\section{Lifetime from a power law of degradation}

Consider a model transistor whose drain current falls under hot-carrier stress. Its lifetime is the time at which the fractional current loss reaches a chosen criterion. When the loss grows as a power $m$ of time, the voltage exponent, the activation energy and the logarithmic scatter of the lifetime equal those of the degradation divided by $m$, up to signs fixed below. An error in $m$ itself enters multiplied by the logarithm of the extrapolated time span. The derivation starts from a few premises and inverts one equation.

\subsection{Premises and conventions}

Let $I(t)$ be the drain current at a fixed read bias after stress time $t$, and let $I(0)$ be its value before stress. The degradation is the fractional loss
\begin{equation}
D(t)=\frac{I(0)-I(t)}{I(0)},
\label{eq:def}
\end{equation}
which is positive when current is lost. The stress drain voltage is $V$, the absolute temperature is $T$, and $k$ is the Boltzmann constant. The symbol $\ln$ denotes the natural logarithm. The premises are as follows.

\begin{enumerate}
\item From the first reading up to the criterion, the degradation obeys
\begin{equation}
D=A\left(\frac{t}{t_0}\right)^{m},\qquad
A=A_0\left(\frac{V}{V_0}\right)^{p}\exp\left(-\frac{E_d}{kT}\right),
\label{eq:law}
\end{equation}
with $A_0>0$ and $m>0$. The reference time $t_0$ and reference voltage $V_0$ are fixed constants that make the bases of the powers dimensionless.
\item The parameters $m$, $p$ and $E_d$ are the same for all devices and for all stress and use conditions considered.
\item A device fails when $D$ reaches the criterion $D_c$, with $0<D_c<1$.
\item Devices differ through $A_0$, which is a random quantity with a finite variance of its logarithm.
\end{enumerate}

With this sign convention, a positive $p$ means that degradation grows with voltage, and a positive $E_d$ means that it grows with temperature. The algebra below holds for either sign of both.

\subsection{Inverting the law}

The time derivative of Eq.~\eqref{eq:law} at fixed voltage and temperature is
\begin{equation}
\frac{dD}{dt}=\frac{mD}{t}>0 .
\end{equation}
The degradation therefore rises steadily and crosses $D_c$ once. Setting $D=D_c$ at $t=t_f$ gives $(t_f/t_0)^m=D_c/A$. Both sides are positive, so the power $1/m$ may be taken:
\begin{equation}
t_f=t_0\left(\frac{D_c}{A}\right)^{1/m}.
\label{eq:tf}
\end{equation}
The logarithm of this equation, with $A$ written out, is
\begin{equation}
\ln\frac{t_f}{t_0}=\frac{1}{m}\left[\ln D_c-\ln A_0-p\ln\frac{V}{V_0}+\frac{E_d}{kT}\right].
\label{eq:log}
\end{equation}

Every term in the bracket carries the factor $1/m$, and the reason is geometric. On axes $\ln t$ and $\ln D$, the law is a straight line of slope $m$. Raising the line by a small or large amount $u$ replaces $\ln A$ by $\ln A+u$, and Eq.~\eqref{eq:log} then moves the crossing by
\begin{equation}
\Delta\ln t_f=-\frac{u}{m}.
\label{eq:shift}
\end{equation}
For $m<1$ the horizontal shift is larger than the vertical one. A change of amplitude is then amplified in the lifetime, whatever caused it.

The criterion acts in the same way with the opposite sign. Multiplying $D_c$ by a factor $r$ multiplies the lifetime by $r^{1/m}$, because the other terms of Eq.~\eqref{eq:log} stay fixed.

\subsection{Voltage exponent and activation energy}

At fixed temperature and fixed $A_0$, the derivative of Eq.~\eqref{eq:log} with respect to $\ln V$ is
\begin{equation}
\left(\frac{\partial\ln t_f}{\partial\ln V}\right)_{T}=-\frac{p}{m}.
\label{eq:volt}
\end{equation}
Thus $t_f\propto V^{-p/m}$: the lifetime exponent has magnitude $|p|/m$ and the opposite sign to the degradation exponent.

At fixed voltage, define the activation energy of the lifetime as the slope of $\ln t_f$ against $1/(kT)$. Equation~\eqref{eq:log} gives
\begin{equation}
E_{\rm life}=\left(\frac{\partial\ln t_f}{\partial(1/kT)}\right)_{V}=\frac{E_d}{m}.
\label{eq:act}
\end{equation}
The sign is now positive for positive $E_d$, since a lifetime that shortens on heating rises with $1/(kT)$.

To compare a stress condition $s$ with a use condition $u$, define the acceleration factor as the ratio of the two lifetimes of the same device. The criterion and $A_0$ cancel in the ratio:
\begin{equation}
F=\frac{t_{f,u}}{t_{f,s}}=\left(\frac{A_s}{A_u}\right)^{1/m}
=\left(\frac{V_s}{V_u}\right)^{p/m}
\exp\left[\frac{E_d}{mk}\left(\frac{1}{T_u}-\frac{1}{T_s}\right)\right].
\label{eq:af}
\end{equation}
The ratio of degradations at one common time is a different quantity. The time factor in Eq.~\eqref{eq:law} cancels there, which leaves
\begin{equation}
\frac{D_s(t)}{D_u(t)}=\frac{A_s}{A_u}=F^{m}.
\label{eq:ratio}
\end{equation}
Parameters fitted to degradation at a common time are therefore $p$ and $E_d$, while parameters fitted to lifetimes are $-p/m$ and $E_d/m$. Dividing the second kind by $m$ again would count the amplification twice.

\subsection{Scatter between devices}

At fixed voltage and temperature, Eq.~\eqref{eq:log} has the form of a constant minus $(\ln A)/m$. A constant adds no variance, and a factor $-1/m$ multiplies the variance by $1/m^2$. Taking the square root gives
\begin{equation}
\sigma(\ln t_f)=\frac{\sigma(\ln A)}{m}.
\label{eq:scatter}
\end{equation}
This step needs a common $m$ and a common $D_c$, but no particular distribution of $A$.

A failure quantile does need a distribution. Add the premise that $\ln A$ is normal with mean $\mu$ and standard deviation $\sigma_A>0$, and let $\Phi$ be the cumulative standard normal distribution. A device has failed by time $t$ if its degradation has reached $D_c$, that is, if $\ln A\ge\ln D_c-m\ln(t/t_0)$. The symmetry $1-\Phi(x)=\Phi(-x)$ turns the probability of this event into
\begin{equation}
P(t_f\le t)=\Phi\left(\frac{\mu+m\ln(t/t_0)-\ln D_c}{\sigma_A}\right).
\end{equation}
The argument vanishes at the median lifetime $t_{50}=t_0(D_c/e^{\mu})^{1/m}$. Subtracting that zero value from the numerator gives
\begin{equation}
P(t_f\le t)=\Phi\left(\frac{\ln(t/t_{50})}{\sigma_A/m}\right).
\end{equation}
The lifetime is lognormal with logarithmic standard deviation $\sigma_A/m$, in agreement with Eq.~\eqref{eq:scatter}. If $z_q$ is defined by $\Phi(z_q)=q$, the time by which a fraction $q$ has failed is
\begin{equation}
t_q=t_{50}\exp\left(\frac{z_q\sigma_A}{m}\right).
\label{eq:quant}
\end{equation}
For $q<1/2$ the number $z_q$ is negative, so the early quantile lies below the median.

\subsection{Error in the time exponent}

The effect of a wrong slope depends on which point of the line is held fixed. Suppose that the degradation $D_m$ at time $t_m$ is known, and that the slope is to be used beyond it. Dividing the law at $t_f$ by the law at $t_m$ eliminates $A$:
\begin{equation}
\frac{D_c}{D_m}=\left(\frac{t_f}{t_m}\right)^m,
\qquad
L\equiv\ln\frac{t_f}{t_m}=\frac{1}{m}\ln\frac{D_c}{D_m}.
\label{eq:anchor}
\end{equation}
Now let the slope be taken as $m+\delta$, with $m+\delta>0$, while $D_m$ and $t_m$ stay fixed. The projected lifetime $\hat t_f$ satisfies
\begin{equation}
\ln\frac{\hat t_f}{t_m}=\frac{1}{m+\delta}\ln\frac{D_c}{D_m}=\frac{m}{m+\delta}\,L .
\end{equation}
Subtracting $L$ gives the shift for a finite slope error:
\begin{equation}
\ln\frac{\hat t_f}{t_f}=-\frac{\delta}{m+\delta}\,\ln\frac{t_f}{t_m}.
\label{eq:finite}
\end{equation}
Expansion to first order in $\delta/m$ yields
\begin{equation}
\ln\frac{\hat t_f}{t_f}\simeq-\frac{\delta}{m}\,\ln\frac{t_f}{t_m}.
\label{eq:first}
\end{equation}
If failure lies beyond the reading, an overestimated slope shortens the projected lifetime and an underestimated slope lengthens it. If $t_f=t_m$, the shift vanishes, because nothing is extrapolated.

Holding $A$ fixed instead would pivot the line about $t_0$, where $D=A$. The same algebra would then give $\ln(t_f/t_0)$ in place of $\ln(t_f/t_m)$. The result would depend on the choice of reference time, so the pivot has to come from the data.

\subsection{The pivot of a fitted line}

A least-squares fit supplies such a pivot. Let $n$ readings of one device be taken at times $t_i$, not all equal, and write $x_i=\ln(t_i/t_0)$. Let the logarithmic readings be $y_i=\ln A+mx_i+e_i$, with uncorrelated errors $e_i$ of zero mean and common variance $s^2$. Denote averages by a bar, and define $S=\sum_i(x_i-\bar x)^2$. The fitted slope is
\begin{equation}
\hat m=\frac{1}{S}\sum_i(x_i-\bar x)y_i=m+\frac{1}{S}\sum_i(x_i-\bar x)e_i .
\end{equation}
The second form follows from $\sum_i(x_i-\bar x)=0$ and $\sum_i(x_i-\bar x)x_i=S$. The fitted line passes through $(\bar x,\bar y)$, and the error of $\bar y$ is $\bar e$. Since different errors are uncorrelated,
\begin{equation}
{\rm cov}(\bar y,\hat m)=\frac{s^2}{nS}\sum_i(x_i-\bar x)=0,
\qquad
{\rm var}(\bar y)=\frac{s^2}{n},
\qquad
{\rm var}(\hat m)=\frac{s^2}{S}.
\label{eq:cov}
\end{equation}
The height at $\bar x$ and the slope thus have uncorrelated errors. The natural choice of $t_m$ is the time with $\ln(t_m/t_0)=\bar x$, which is the geometric mean of the reading times, and $D_m$ is the fitted degradation there.

The fitted line reaches the criterion at $\hat x_f=\bar x+(\ln D_c-\bar y)/\hat m$. Its derivatives at the true line are $-1/m$ with respect to $\bar y$ and $-L/m$ with respect to $\hat m$. To first order in the errors, the variance of the projected logarithmic lifetime is therefore
\begin{equation}
{\rm var}(\ln\hat t_f)\simeq\frac{s^2}{m^2}\left(\frac{1}{n}+\frac{L^2}{S}\right).
\label{eq:var}
\end{equation}
The first term is the amplitude error amplified by $1/m$. The second is the slope error of Eq.~\eqref{eq:first}, and it grows with the square of the logarithmic span. This variance describes the uncertainty of one device's projection, whereas Eq.~\eqref{eq:scatter} describes differences between devices.

\subsection{Carrying the slope error to use conditions}

Let $D_m$ be measured under stress, and let $L_s=\ln(t_{f,s}/t_m)$. The definition of $F$ gives the logarithmic span to failure in use:
\begin{equation}
L_u=\ln\frac{t_{f,u}}{t_m}=L_s+\ln F .
\label{eq:span}
\end{equation}
Two ways of obtaining the acceleration lead to different slope errors.

In the first, $p$ and $E_d$ come from degradations compared at the common time $t_m$. By Eq.~\eqref{eq:ratio}, the use degradation $D_mA_u/A_s$ at $t_m$ is then known without $m$. It takes the place of $D_m$ in Eq.~\eqref{eq:anchor}, and the whole span $L_u$ carries the slope error:
\begin{equation}
\Delta\ln t_{f,u}=-\frac{\delta}{m+\delta}\,(L_s+\ln F).
\label{eq:whole}
\end{equation}
In the second, $F$ is known from a direct comparison of lifetimes and is held fixed. The slope then serves to find $t_{f,s}$ alone, and $L_s$ replaces the bracket.

\subsection{Numerical illustration: a drain current loss of 10\%}

Take the criterion $D_c=10$\% and the time exponent $m=0.45$. The model transistor is stressed at $V_s=1.8$~V and $T_s=398$~K, and is to be used at $V_u=1.2$~V and $T_u=358$~K. At the pivot time $t_m=10000$~s, the median stressed device has lost $D_m=2$\% of its current. The degradation exponent is assumed to be $p=7$ and the degradation activation energy is assumed to be $E_d=0.05$~eV, both referring to amplitudes at $t_m$. The amplitude is lognormal with an assumed $\sigma_A=0.15$.

The amplification factor is $1/m=2.22$. Equations~\eqref{eq:volt} and \eqref{eq:act} give a lifetime exponent of magnitude $p/m=15.6$ and a lifetime activation energy of 0.111~eV.

Equation~\eqref{eq:anchor} gives $L_s=3.58$, so the median device under stress fails at 35.7 times the pivot time. Equation~\eqref{eq:af} gives $F=788$. At one common time, by contrast, the stressed device has lost 20.1 times as much current as the device in use. The logarithmic span to failure in use is $L_u=10.2$. With a year counted as 31557600~s, the median lifetime in use is
\begin{equation}
t_{50,u}=t_m e^{L_u}=8.92\ \hbox{years}.
\end{equation}

The logarithmic scatter of the lifetime is $\sigma_A/m=0.333$. For a failed fraction $q=0.01$, the normal quantile is $z_q=-2.33$, and Eq.~\eqref{eq:quant} places the early quantile at 4.11~years.

Finally, let the slope be overestimated by an assumed $\delta=0.02$. The first-order formula lowers $\ln t_{50,u}$ by 0.455, and the finite formula, Eq.~\eqref{eq:whole}, lowers it by 0.436. The projected median becomes 5.77~years by the finite formula. Had $F$ been known from lifetimes and held fixed, the reduction of $\ln t_{50,u}$ would have been 0.152.

Carrying the slope error to use conditions, as in Eq.~\eqref{eq:whole}, gives the ratio of projected to true median lifetime plotted here against $\delta$, with $m=0.45$, $L_s=3.58$ and $L_u=10.2$ held fixed. The ratio changes much more steeply when $F$ is derived from degradations, so that the whole span $L_u$ carries the error, than when $F$ is known from lifetimes. The first-order formula touches the finite one at $\delta=0$ and lies below it on both sides.

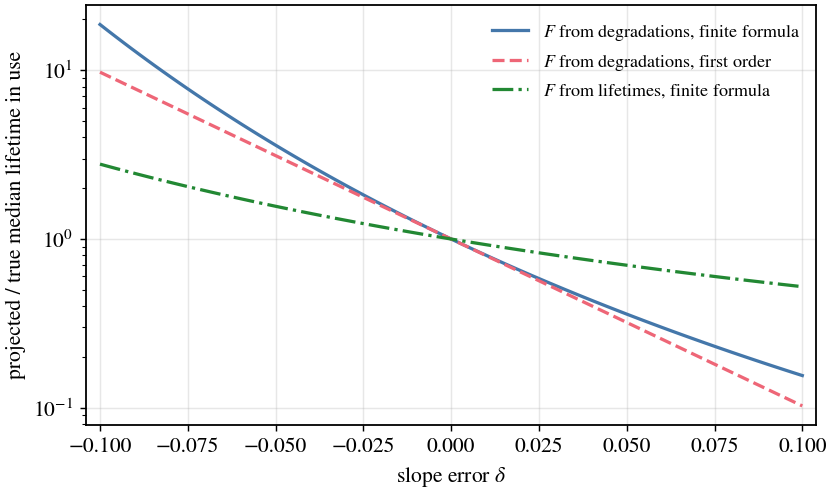

